# How close can two trap time constants lie in a noisy threshold transient?

I record the threshold voltage of an Al$_2$O$_3$/GaN transistor after a gate stress and want its spectrum of trap time constants. My signal-to-noise ratio is $R=$ 300. I do not want to assume how many traps there are or what shape the spectrum has. What is the smallest ratio $\tau_2/\tau_1$ that the spectrum can resolve, and how does it depend on $R$?

## Answer

On a logarithmic time axis the decay law becomes a convolution. Its Fourier components are damped by $\sqrt{\pi/\cosh\pi\omega}$, so noise sets a highest usable frequency

$$\omega_m\simeq\frac{2}{\pi}\ln\!\left(\sqrt{2\pi}\,R\right),$$

and the resolution cell is a time-constant ratio $e^{\pi/\omega_m}$. A visible dip between two equal lines needs a somewhat larger ratio, derived below.

### 1. Premises and conventions

**Signal.** Each trap population relaxes exponentially and independently, and the threshold shift is the sum of their contributions. The final value is known and subtracted. With an arbitrary reference time $t_0$, put

$$x=\ln(t/t_0),\qquad y=\ln(\tau/t_0).$$

The transient is then

$$s(t)=\int_{-\infty}^{\infty} g(y)\,\exp\!\left(-e^{x-y}\right)dy ,$$

where $g(y)\,dy$ is the threshold shift belonging to time constants in $dy$. A single trap of amplitude $A$ and time constant $\tau_1$ has $g=A\,\delta(y-y_1)$.

**Noise.** The added noise $n(t)$ has zero mean and is white in ordinary time: $\langle n(t)n(t')\rangle=S\,\delta(t-t')$.

**Reconstruction.** A Fourier component is used if a reference line, a single trap of amplitude $A$ and time constant $\tau_1$, would have a signal amplitude there of at least the rms noise amplitude. All other components are set to zero. The same band is kept for two lines. No positivity, number of lines or line shape is imposed.

**Fourier convention.** $F(\omega)=\int f(y)e^{-i\omega y}dy$, with $\omega$ dimensionless because $y$ is a logarithm.

### 2. The transient as a convolution

Multiply the data by $\sqrt{t/t_0}=e^{x/2}$ and split this factor as $e^{(x-y)/2}e^{y/2}$:

$$d(x)=e^{x/2}s(t)=\int K(x-y)\,f(y)\,dy,$$

$$K(u)=e^{u/2}\exp(-e^u),\qquad f(y)=e^{y/2}g(y).$$

The weight also makes the noise uniform in logarithmic time. For a record from $t_a$ to $t_b$, the transform of the weighted noise is

$$M(\omega)=\int_{t_a}^{t_b}\sqrt{\frac{t}{t_0}}\;n(t)\,e^{-i\omega x}\,\frac{dt}{t}.$$

Inserting the white-noise correlation gives

$$\langle|M|^2\rangle=\frac{S}{t_0}\int_{t_a}^{t_b}\frac{dt}{t}=\frac{S X}{t_0},\qquad X=\ln\frac{t_b}{t_a}.$$

Equal intervals of $\ln t$ contribute equally, and the result does not depend on $\omega$.

### 3. Singular values

The function $K$ is integrable, so the convolution theorem gives $D(\omega)=\hat K(\omega)F(\omega)$ for a complete record. By Parseval's theorem,

$$\int|d|^2dx=\frac1{2\pi}\int|\hat K(\omega)|^2|F(\omega)|^2d\omega .$$

The operator is therefore diagonal in the functions $e^{i\omega y}$, with a continuous family of singular values $\sigma(\omega)=|\hat K(\omega)|$.

To find them, substitute $z=e^u$:

$$\hat K(\omega)=\int_0^\infty z^{-1/2-i\omega}e^{-z}dz=\Gamma\!\left(\tfrac12-i\omega\right).$$

For real $\omega$, $\Gamma(\tfrac12+i\omega)$ is the complex conjugate. The reflection formula $\Gamma(p)\Gamma(1-p)=\pi/\sin\pi p$ with $p=\tfrac12+i\omega$ then yields

$$\sigma^2(\omega)=\frac{\pi}{\sin(\pi/2+i\pi\omega)}=\frac{\pi}{\cosh\pi\omega},\qquad \sigma(\omega)=\sqrt{\frac{\pi}{\cosh\pi\omega}} .$$

**Finite record.** For a line at $\tau$, the absent data change $\hat K$ by at most

$$b(\tau)=2\sqrt{\frac{t_a}{\tau}}+\sqrt{\frac{\tau}{t_b}}\,e^{-t_b/\tau}.$$

The first term bounds the early part by integrating $e^{u/2}$ up to $\ln(t_a/\tau)$. The second bounds the late part by taking $z^{-1/2}$ at its largest value, $z=t_b/\tau$. I take $b(\tau)$ small compared with $1/R$ and drop it from the formulas.

### 4. The cutoff set by noise

The reference line has

$$|F(\omega)|=a=A\sqrt{\tau_1/t_0}$$

at every frequency. Define $R$ as this amplitude divided by the rms noise amplitude:

$$R=\frac{a}{\sqrt{SX/t_0}}=A\sqrt{\frac{\tau_1}{SX}} .$$

The reference time cancels. This $R$ compares the spectrum before damping with the noise in the weighted data; it is not the ratio of a single voltage reading to its noise.

In the data the line has amplitude $\sigma(\omega)a$, so a component survives if $\sigma(\omega)R\ge1$. Since $\cosh\pi\omega$ grows with $|\omega|$, the surviving components fill the band $|\omega|\le\omega_m$, where

$$\cosh\pi\omega_m=\pi R^2,\qquad \omega_m=\frac1\pi\operatorname{arcosh}(\pi R^2),\qquad \pi R^2\ge1 .$$

To simplify, use

$$\operatorname{arcosh}q=\ln 2q+\ln\frac{1+\sqrt{1-\epsilon}}{2},\qquad \epsilon=q^{-2}.$$

Because $\sqrt{1-\epsilon}\ge1-\epsilon$, the last logarithm lies between $\ln(1-\epsilon/2)$ and 0. The concave function $\ln(1-\epsilon/2)$ is at least $-\epsilon$ for $0\le\epsilon\le1$. With $q=\pi R^2$,

$$0\le\frac2\pi\ln\!\left(\sqrt{2\pi}R\right)-\omega_m\le\frac{1}{\pi^3R^4}.$$

This proves the logarithmic formula and bounds its error.

### 5. From cutoff to resolved ratio

Dividing the surviving data by $\hat K$ and transforming back gives, on average over the noise,

$$f_m(y)=\frac1{2\pi}\int_{-\omega_m}^{\omega_m}F(\omega)e^{i\omega y}d\omega .$$

A line at $y_1$ becomes

$$f_m(y)=a\,\frac{\sin[\omega_m(y-y_1)]}{\pi(y-y_1)} .$$

Its first zero lies at a distance $\pi/\omega_m$ from its peak. This distance is the resolution cell, and as a ratio of time constants it reads

$$\boxed{\;\rho_m=e^{\pi/\omega_m}\simeq\exp\!\left[\frac{\pi^2}{2\ln(\sqrt{2\pi}R)}\right]\;}$$

Now test what two lines look like. Let each have the weighted amplitude $a$ of the reference line, so that $A_1\sqrt{\tau_1}=A_2\sqrt{\tau_2}$, and let their separation be $\Delta=\ln(\tau_2/\tau_1)$. Write $\operatorname{s}(z)=\sin z/z$, with $\operatorname{s}(0)=1$. The midpoint value divided by the value at either line position is

$$Q=\frac{2\operatorname{s}(\omega_m\Delta/2)}{1+\operatorname{s}(\omega_m\Delta)} .$$

At $\Delta=\pi/\omega_m$ this equals $4/\pi$. The midpoint is higher than the line positions, so the two lines are still merged.

By symmetry the slope vanishes at the midpoint. The curvature there has the sign of

$$\operatorname{s}''(z)=-\frac{h(z)}{z^3},\qquad h(z)=(z^2-2)\sin z+2z\cos z,\qquad z=\frac{\omega_m\Delta}{2}.$$

Differentiation gives $h'(z)=z^2\cos z$. Hence $h$ rises from $h(0)=0$ until $z=\pi/2$, then falls until $z=3\pi/2$. Since $h(\pi)=-2\pi$, it crosses zero once in this range, at $z_0=$ 2.082.

- For $0<z<z_0$ the midpoint is a maximum: there is no dip.
- For $z_0<z\le3\pi/2$ the midpoint is a minimum: there is a dip.

The smallest ratio at which a dip begins to form is therefore

$$\rho_d=e^{2z_0/\omega_m} .$$

Because $2z_0>\pi$, lines closer than $\rho_m$ show no dip, and lines between $\rho_m$ and $\rho_d$ show none either.

The step from the cutoff $\omega_m$ to a time-constant ratio is plotted here as a function of $R$, with the resolution cell $\rho_m$ and the ratio $\rho_d$ at which a dip begins to form between two lines of equal weighted amplitude. Both ratios fall as $R$ grows, but each further factor of ten in $R$ gains less than the one before. The vertical line marks your $R=$ 300.

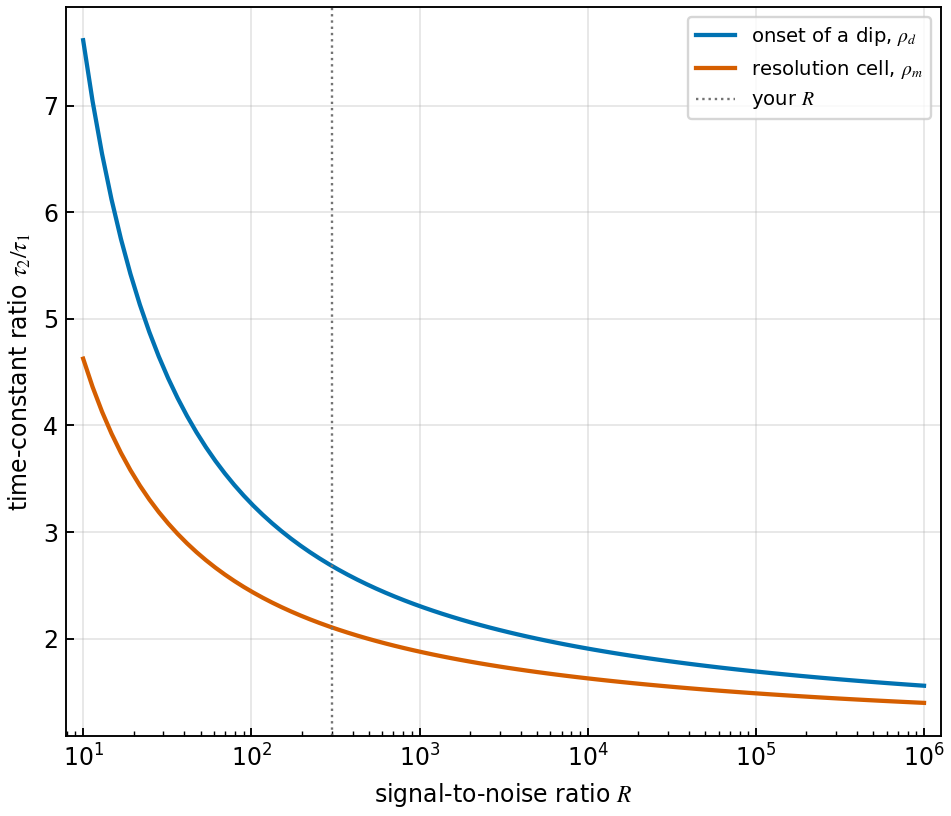

### 6. What better data buy

Doubling $\omega_m$ replaces both $\rho_m$ and $\rho_d$ by their square roots. In the logarithmic formula this requires

$$\ln(\sqrt{2\pi}R')=2\ln(\sqrt{2\pi}R)\quad\Longrightarrow\quad R'=\sqrt{2\pi}\,R^2 .$$

### 7. Numbers for your transistor

Take $R=$ 300 in the sense of section 4. Then

- the cutoff is $\omega_m=$ 4.22;
- the resolution cell is $\rho_m=$ 2.11;
- a dip between equal weighted lines requires a ratio above $\rho_d=$ 2.68.

As a model transient, assume a first trap with $\tau_1=$ 10 s and $A_1=$ 0.15 V, recorded from 10⁻⁶ s to 1000 s. The required noise density is

$$S=\frac{A_1^2\tau_1}{XR^2},$$

which is 1.21 × 10⁻⁷ V² s. For the time constants used here, the finite-record bound $b(\tau)$ is less than one fifth of $1/R$.

Add a second trap with $A_2=A_1\sqrt{\tau_1/\tau_2}$ and compare two assumed positions:

| $\tau_2$ (s) | $\tau_2/\tau_1$ | Midpoint/line value $Q$ | Midpoint |
|---|---|---|---|
| 20 | 2 | 1.27 | maximum, merged |
| 30 | 3 | 0.809 | minimum, resolved |

If the traps emit thermally with $\tau=\nu^{-1}e^{E/k_BT}$ and a common prefactor $\nu$, a time-constant ratio $\rho$ corresponds to an energy difference $k_BT\ln\rho$. At 300 K the resolution cell is 19.3 meV wide, and the dip begins at a level spacing of 25.5 meV.

Halving these energy widths at the same temperature would require $R'=$ 2.26 × 10⁵. For your present $R$, **the resolution cell is a factor of 2.11 in time constant, and two equal weighted lines separate visibly only beyond a factor of 2.68**.